\section{Response of an exclusion chain near half filling}

\subsection*{The functional}

An open chain of $M$ sites has occupations $n_i\in\{0,1\}$ and energy $\epsilon\sum_i n_in_{i+1}+\sum_i v_in_i$. The ensemble is grand canonical, with $\beta=1/k_BT$ and activity $z=e^{\beta\mu}$; lengths are in lattice spacings. With $\rho_i=\langle n_i\rangle$ and $x_i=\langle n_in_{i+1}\rangle$, the site probabilities $p_i$ are $\rho_i$ and $1-\rho_i$, and the pair probabilities $p_{i,i+1}$ are $x_i$, $\rho_i-x_i$, $\rho_{i+1}-x_i$ and $1-\rho_i-\rho_{i+1}+x_i$.

The statistical weight is a product of nearest-neighbour factors, so fixing $n_i$ makes its two sides independent. By this Markov property a configuration has probability $\prod_{i=1}^{M-1}p_{i,i+1}/\prod_{i=2}^{M-1}p_i$, and the intrinsic free energy is
\begin{equation}
\beta F=\sum_{i=1}^{M-1}\Big[\beta\epsilon x_i+\sum p_{i,i+1}\ln p_{i,i+1}\Big]-\sum_{i=2}^{M-1}\sum p_i\ln p_i ,
\label{eq:F}
\end{equation}
where the inner sums run over occupations. Minimising over $x_i$ at fixed densities gives
\begin{equation}
x_i(1-\rho_i-\rho_{i+1}+x_i)=e^{-\beta\epsilon}(\rho_i-x_i)(\rho_{i+1}-x_i),
\label{eq:x}
\end{equation}
with the root that makes all pair probabilities non-negative. Since $x_i$ is fixed by $\rho_i$ and $\rho_{i+1}$, the direct correlation function $c^{(2)}_{ij}=\delta_{ij}/\rho_i-\partial^2\beta F/\partial\rho_i\partial\rho_j$ vanishes for $|i-j|>1$.

We now take $M\to\infty$. For $\epsilon\to\infty$ and $\rho_i+\rho_{i+1}<1$, $x_i$ vanishes, leaving the lattice hard-rod functional
\begin{equation}
\beta F=\sum_i\big[\phi(\rho_i)+\phi(1-\rho_i-\rho_{i+1})-\phi(1-\rho_i)\big],\qquad \phi(t)=t\ln t .
\end{equation}
Its equilibrium condition $\partial F/\partial\rho_i=\mu-v_i$ reads
\begin{equation}
ze^{-\beta v_i}=\frac{\rho_i(1-\rho_i)}{(1-\rho_{i-1}-\rho_i)(1-\rho_i-\rho_{i+1})} .
\label{eq:EL}
\end{equation}
For $v_i=0$ the density is uniform, with
\begin{equation}
w\equiv1-2\rho=(1+4z)^{-1/2}.
\label{eq:w}
\end{equation}

In a uniform chain with any $\epsilon$, iterating the conditional probability of a neighbour gives the mean of $n_j$ at fixed $n_0$:
\begin{equation}
\langle n_j\rangle_{n_0}=\rho+\lambda^{|j|}(n_0-\rho),\qquad
\lambda=\frac{x}{\rho}-\frac{\rho-x}{1-\rho}.
\label{eq:lam}
\end{equation}
Under exclusion $\lambda=-\rho/(1-\rho)$, and the correlation length $\xi=-1/\ln|\lambda|$ equals $1/(2\,\mathrm{artanh}\,w)$.

\subsection*{Question}

A model row of adsorption sites on a semiconductor surface is in equilibrium with a process gas. Each adsorbed molecule blocks both neighbouring sites, and its binding energy is included in $\mu$. The assumed coverage is $\rho=0.49$, so that $w=0.020$, $z=624.75$ and $\xi=25.0$. With $u=0.02$, predict the sign and size of the response when, with everything else fixed,
\begin{enumerate}
\item[(a)] $\beta\mu$ is raised by $u$;
\item[(b)] one site binds more strongly, $\beta v_0=-u$;
\item[(c)] the binding alternates, $\beta v_i=-(-1)^iu$;
\item[(d)] the exclusion softens to an assumed repulsion $\beta\epsilon=7$.
\end{enumerate}

\subsection*{Reasoning}

For $w\ll1$ the row consists of alternating domains $\dots1010\dots$, separated by walls $00$ of density $w$, and $\xi\approx1/(2w)$. We estimate (a)--(c) to first order in $u$.

(a) Removing a molecule creates two walls, so each wall costs $\mu/2$ and $w\propto z^{-1/2}$. Walls become rarer: $\Delta\rho\approx wu/4$ and $\Delta\xi/\xi\approx u/2$.

(b) Site $0$ is a two-state system occupied about half the time, so $\Delta\rho_0\approx u/4$. Its neighbours lose, the next sites gain, and the sum nearly cancels. The second derivatives of $F$ are symmetric, so the total uptake equals the density shift of (a): $\Delta N\approx wu/4$.

(c) The alternating potential matches the alternating response of (b). Contributions from about $2\xi$ sites add, and even sites gain while odd sites lose, with amplitude $m\approx m_0=u/(4w)$.

(d) Walls $11$ become possible. Replacing a $00$ wall by one of these adds a molecule and costs $\epsilon$, so their relative weight is $s=ze^{-\beta\epsilon}=0.570$. While walls remain dilute, each new one adds half a molecule and interrupts the alternation: $\Delta\rho\approx sw/2$ and $\Delta\xi/\xi\approx-s/(1+s)$.

\subsection*{Calculation}

Primes mark the changed state.

(a) Equation~\eqref{eq:w} gives $w'=(1+4ze^u)^{-1/2}$, whence $\Delta\rho=(w-w')/2$ and $\xi'=1/(2\,\mathrm{artanh}\,w')$.

(b) The potential multiplies the odds of occupying site $0$ by $e^u$ and leaves probabilities conditional on $n_0$ unchanged. By Eq.~\eqref{eq:lam},
\begin{equation}
\Delta\rho_0=\frac{\rho(1-\rho)(e^u-1)}{1-\rho+\rho e^u},\qquad
\Delta\rho_j=\lambda^{|j|}\Delta\rho_0 .
\end{equation}
This profile solves Eq.~\eqref{eq:EL}, and its sum is $\Delta N=\Delta\rho_0(1+\lambda)/(1-\lambda)=w\,\Delta\rho_0$.

(c) Put $\rho_\pm=(1-w')/2\pm m$ on even and odd sites. Equation~\eqref{eq:EL} becomes $\rho_\pm(1-\rho_\pm)=zw'^2e^{\pm u}$. The difference and sum of these equations give
\begin{equation}
m=zw'\sinh u,\qquad w'=\big(1+4z\cosh u+4z^2\sinh^2u\big)^{-1/2}.
\label{eq:m}
\end{equation}

(d) With $y=1-2\rho'+x$, Eq.~\eqref{eq:F} gives $z=(\rho'-x)^2(1-\rho')/(\rho'y^2)$. Setting $\Lambda=(1-\rho')/y$ turns Eq.~\eqref{eq:x} into $x/\rho'=s/\Lambda$. Hence $\rho'-x=\rho'(1-s/\Lambda)=(1-\rho')(1-1/\Lambda)$, and multiplying the two forms yields $(\Lambda-1)(\Lambda-s)=z$. The root with $\Lambda>1$ is $(1+s+S)/2$, where $S=\sqrt{(1-s)^2+4z}$. With Eq.~\eqref{eq:lam} and $\epsilon>0$,
\begin{equation}
1-2\rho'=\frac{1-s}{S},\qquad \frac1{\xi'}=2\,\mathrm{artanh}\,\frac{1+s}{S}.
\end{equation}
The row reaches half filling at $s=1$, that is, at $\beta\epsilon=\beta\mu=6.44$.

\begin{center}
\begin{tabular}{llrr}
\hline
Change & Quantity & Estimate & Calculation\\
\hline
(a) & $\Delta\rho$ & $0.0001000$ & $0.0000995$\\
(a) & $\Delta\xi/\xi$ & $0.01000$ & $0.01005$\\
(b) & $\Delta\rho_0$ & $0.005000$ & $0.004999$\\
(b) & $\Delta N$ & $0.00010000$ & $0.00009998$\\
(c) & $m$ & $0.250$ & $0.224$\\
(d) & $\Delta\rho$ & $0.005697$ & $0.005696$\\
(d) & $\Delta\xi/\xi$ & $-0.3629$ & $-0.3632$\\
\hline
\end{tabular}
\end{center}

Every sign is as predicted, and apart from (c) the estimates hold within one percent. In (c) the potential also removes walls, lowering their density to $w'=0.0179$. For $u,w\ll1$, Eq.~\eqref{eq:m} reduces to $m\approx m_0/\sqrt{1+4m_0^2}$, so linear response requires $u\ll2w$.

To first order in $u$, the shifts $\Delta\rho$, $\Delta\rho_0$ and $m$ in (a), (b) and (c) equal $\rho(1-\rho)u$ times $w$, $1$ and $1/w$, respectively. On approaching half filling, the uniform susceptibility therefore vanishes, the local one stays finite and the alternating one diverges.

The plot below shows the full shifts in (a), (b) and (c) against the unperturbed wall density $w$ at fixed $u=0.02$. Towards half filling, the uniform shift $\Delta\rho$ falls in proportion to $w$, while the local shift $\Delta\rho_0$ levels off near $u/4$. The alternating amplitude $m$ grows as $1/w$ only until linear response fails around $w=u/2$, and then saturates at $1/2$.

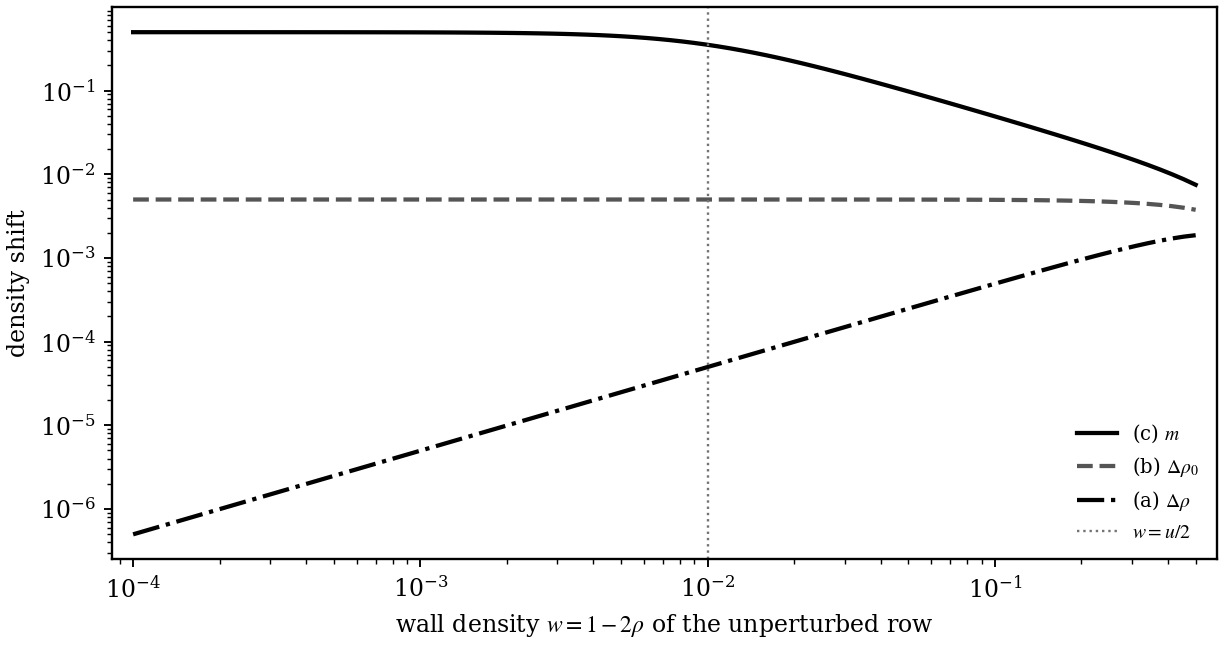

